Thermal feedback and stored charge in the output admittance of a GaN HEMT

Self-heating adds a slow contribution to the output admittance of a transistor. A simple expression for it treats the whole drain current as conduction current. This text locates that assumption in the derivation, drops it, and computes the change for a model AlGaN/GaN HEMT biased near threshold, where the drain current rises with temperature.

1. The result and its derivation

The source is the reference node and the gate voltage is constant. The drain carries a bias voltage V and a bias current I, counted positive into the drain. Small signals vary as exp(jωt), and v, i, p and θ are the complex amplitudes of drain voltage, drain current, heating power and channel temperature. Three quantities describe the device at its bias point:

g = ∂I/∂V at constant temperature, the isothermal output conductance;
h = ∂I/∂T at constant drain voltage, the temperature slope of the current;
Z(ω) = θ/p, the thermal impedance between heating power and channel temperature.

One temperature describes the channel, and the gate draws no conduction current. The current responds to voltage and temperature:

i = g v + h θ.

The heating power is the product of drain voltage and drain current. To first order in the signals it varies by

p = V i + I v.

With θ = Z p the first relation becomes i = g v + hZ(V i + I v). Collecting the terms in i gives the output admittance

Y₀ = i/v = (g + hZI)/(1 − hZV).

Subtracting g and combining the fractions gives an equivalent form that separates the thermal part:

Y₀ = g + h(I + gV) Z/(1 − hZV).

If Z tends to zero at high frequency, Y₀ tends to g.

2. Where the assumption enters

The derivation uses the symbol i for two things. In the first relation it is the current that the channel conducts at a given voltage and temperature. In Y₀ = i/v it is the current that an instrument measures at the drain terminal. Setting the two equal assumes that the drain stores no charge.

The same identification enters the power balance. There, V i is counted as heat. If part of i charges a capacitance, the corresponding part of V i is stored energy. The assumption therefore acts at two places, and both have to be revised together.

3. The correction

Let the drain electrode carry a charge Q that depends on the instantaneous drain voltage and not on temperature. Its derivative C = dQ/dV at constant gate voltage is the output capacitance. It includes the coupling from drain to source and from drain to gate. The storage is taken as lossless.

The terminal current is now the sum of a conduction current and a displacement current:

i = i_c + jωC v.

The conduction current obeys the earlier law, i_c = g v + hθ.

For the power, consider a capacitor C between drain and source. Its energy is C(V + v)²/2, where v now denotes the instantaneous signal. To first order in the signal, this energy changes at the rate VC dv/dt. That is the power which the displacement current draws from the bias supply, so none of it becomes heat. For the coupling to the gate, losslessness likewise sends the power supplied by the displacement currents into storage. The heating power is

p = V i_c + I v.

The equations for i_c and θ are those of section 1 with i replaced by i_c. Their solution is i_c = Y₀ v, and the terminal admittance becomes

Y = (g + hZI)/(1 − hZV) + jωC.

The correction is jωC. Within the stated charge model it is the complete linear correction. It leaves the real part of Y unchanged. When Z vanishes at high frequency, the conductance Re Y returns to g, while the admittance approaches g + jωC.

A tempting shortcut replaces g by g + jωC in the numerator of Y₀. This revises the current law but still counts the displacement current as a source of heat. The shortcut exceeds the correct Y by

jωC hZV/(1 − hZV).

4. One thermal time constant

To obtain frequencies and sizes, take the thermal impedance of a single heat store:

Z = R/(1 + jωτ),

with thermal resistance R and thermal time constant τ. Four abbreviations shorten the formulas:

Λ = hRV, the static loop gain of the thermal feedback;
a = 1 − Λ;
A = hR(I + gV), a conductance;
k = C/τ, also a conductance.

Insertion into the separated form gives

Y = g + jωC + A/(a + jωτ).

The bias point must be stable for this response to describe a steady signal. With the drain voltage held constant, a temperature disturbance obeys τ dθ/dt = −θ + RVhθ = −aθ. It decays when a > 0, that is, when Λ < 1.

The thermal term has a simple equivalent circuit. Its inverse is a/A + jωτ/A, which is a resistor a/A in series with an inductor τ/A. For h > 0 and positive I + gV, both elements are positive. The thermal branch is then inductive and its susceptance is negative, whereas the susceptance of C is positive.

The total susceptance is

Im Y = ωC − Aωτ/(a² + ω²τ²).

At nonzero frequency it vanishes when a² + ω²τ² = Aτ/C, so

ω₀ = (1/τ) √(Aτ/C − a²),

provided that Aτ/C > a². At this frequency the admittance is real, and inserting the condition into the real part gives

Y(ω₀) = g + aC/τ.

A negative temperature slope with positive I + gV makes A negative. Both susceptances are then positive, and no such cancellation occurs. The cancellation is a consequence of the positive slope in the present setting.

5. Size near threshold

The model HEMT is biased at V = 40 V and I = 20 mA. Its other parameters are assumed:

isothermal output conductance g = 0.1 mA/V;
temperature slope h = +0.2 mA/K;
thermal resistance R = 20 K/W;
thermal time constant τ = 0.01 ms;
output capacitance C = 0.3 pF.

All following numbers belong to this model device. If the static temperature rise is also R times the power, the channel is 16 K above its surroundings at the bias point. The temperature derivatives refer to that point.

The loop gain is Λ = 0.160, so the bias point is stable. The thermal conductance parameter is A = 0.0960 mA/V. At zero frequency the admittance is g + A/a, which is 2.14 times g. The equivalent thermal branch consists of a resistance of 8.75 kΩ and an inductance of 0.104 H.

The table gives the parts of Y as percentages of g. The second column is the conductance excess Re Y − g. The third is the thermal susceptance and the fourth the capacitive correction. The last column is the ratio |Y|/g.

Frequency | Re Y − g, % of g | thermal susceptance, % of g | ωC, % of g | |Y|/g
1 kHz | 114 | −8.50 | 0.00188 | 2.14
10 kHz | 73.3 | −54.8 | 0.0188 | 1.82
100 kHz | 2.01 | −15.0 | 0.188 | 1.03
1 MHz | 0.0204 | −1.53 | 1.88 | 1.00
10 MHz | 2.04 × 10⁻⁴ | −0.153 | 18.8 | 1.02
100 MHz | 2.04 × 10⁻⁶ | −0.0153 | 188 | 2.13

At 100 kHz the thermal susceptance is larger in magnitude than the capacitive one. At 1 MHz the order is reversed. The formula for ω₀ places the zero of the total susceptance at 900 kHz. There the admittance exceeds g by 0.0252 % of g.

Above that frequency the capacitive term dominates the susceptance. It equals g in magnitude at 53.1 MHz. An evaluation that identifies |Y| with g would therefore be wrong again at high frequency, although the thermal feedback has faded.

The shortcut of section 3 can be assessed as well. With one time constant its excess is jωCΛ/(a + jωτ). For positive a the magnitude of the denominator exceeds ωτ, so the magnitude of the excess stays below CΛ/τ. In the model this bound is 0.00480 % of g. Here the change in the current law carries the main effect, while the change in the power balance is smaller than 0.0100 % of g.

6. At which frequency can g be read?

Suppose that the complex admittance shall agree with g within a tolerance D, so that |Y − g| ≤ D. Take D as 1 % of g. The formula without charge storage gives

|Y₀ − g| = A/√(a² + ω²τ²).

For A > aD it predicts agreement at every frequency above

ω₁ = (1/τ) √(A²/D² − a²).

In the model this limit lies at 1.53 MHz.

With charge storage the deviation has a lower and an upper frequency limit. Write s = a² + ω²τ². Combining jωC with the thermal term and taking the squared magnitude gives

|Y − g|² = (A² + 2Aka²)/s − 2Ak + k²(s − a²).

Setting this equal to D² and multiplying by s yields a quadratic equation:

k²s² − (2Ak + k²a² + D²)s + A² + 2Aka² = 0.

Its two solutions s are converted to frequencies by ω = √(s − a²)/τ. A window certainly exists if D > aC/τ and Aτ/C > a², because the deviation at ω₀ is aC/τ. The model satisfies both conditions. Its window extends from 673 kHz to 1200 kHz.

The upper edge lies below the limit predicted without storage. At the frequency where Y₀ first meets the tolerance, the corrected admittance has already left the window. Its deviation from g at that point is 1.88 % of g.

With charge storage, the deviation from g dips below the tolerance and then rises out of it again, whereas without storage it keeps falling. The curves show |Y − g| and |Y₀ − g| as percentages of g against frequency, for the model HEMT at V = 40 V and I = 20 mA with C = 0.3 pF in Y. The horizontal line marks D = 1 % of g.

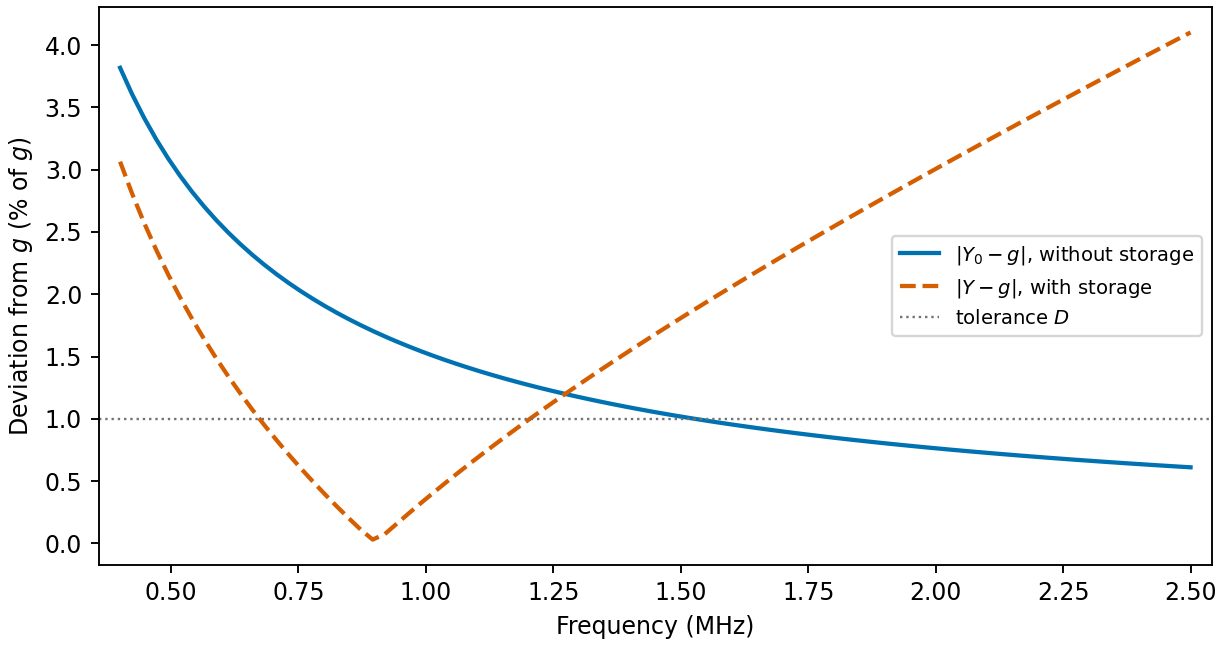

A compact criterion shows when this happens. At ω₁ the variable s has the value s₁ = A²/D². Inserting it into the squared deviation gives

|Y − g|² − D² = k(s₁ − a²)(k − 2D²/A).

The first two factors are positive for A > aD. The sign is therefore set by the last factor. At ω₁ itself, Y still agrees with g within D when k ≤ 2D²/A, or

C ≤ 2τD²/A.

For the chosen tolerance the right-hand side is 0.208 pF. The assumed capacitance is larger, so Y misses the tolerance at ω₁. The criterion depends on the square of D: halving the tolerance reduces the permitted capacitance by a factor of 4.

7. Reading the real part

The corrected formula also provides a way around the upper limit. Since jωC is purely imaginary, the real part is

Re Y = g + aA/(a² + ω²τ²).

The excess falls monotonically with frequency. For aA/D > a² it drops to D at

ω_G = (1/τ) √(aA/D − a²).

In the model this corresponds to 142 kHz. Above it, Re Y agrees with g within the chosen tolerance, with no upper limit from the lossless capacitance.

The evaluation can proceed in three steps:

First, use the real part of the measured admittance to find g from the high-frequency plateau.
Second, determine C from the rising part of Im Y, where Im Y approaches ωC.
Third, subtract jωC from Y before fitting the thermal expression Y₀ to the remainder.

The third step follows from the addition of the two admittances. It holds for any linear thermal impedance Z, including one with several time constants, because section 3 did not use the form of Z.

The premises of the correction are a constant gate voltage, small signals, one channel temperature, a lossless charge that follows the drain voltage, and no dependence of that charge on temperature. Under these premises, thermal feedback changes both the conductance and the susceptance, whereas charge storage adds ωC to the susceptance. With one thermal time constant and h > 0 near threshold, the two susceptances oppose each other, and where they cancel, Y is real and differs from g by aC/τ.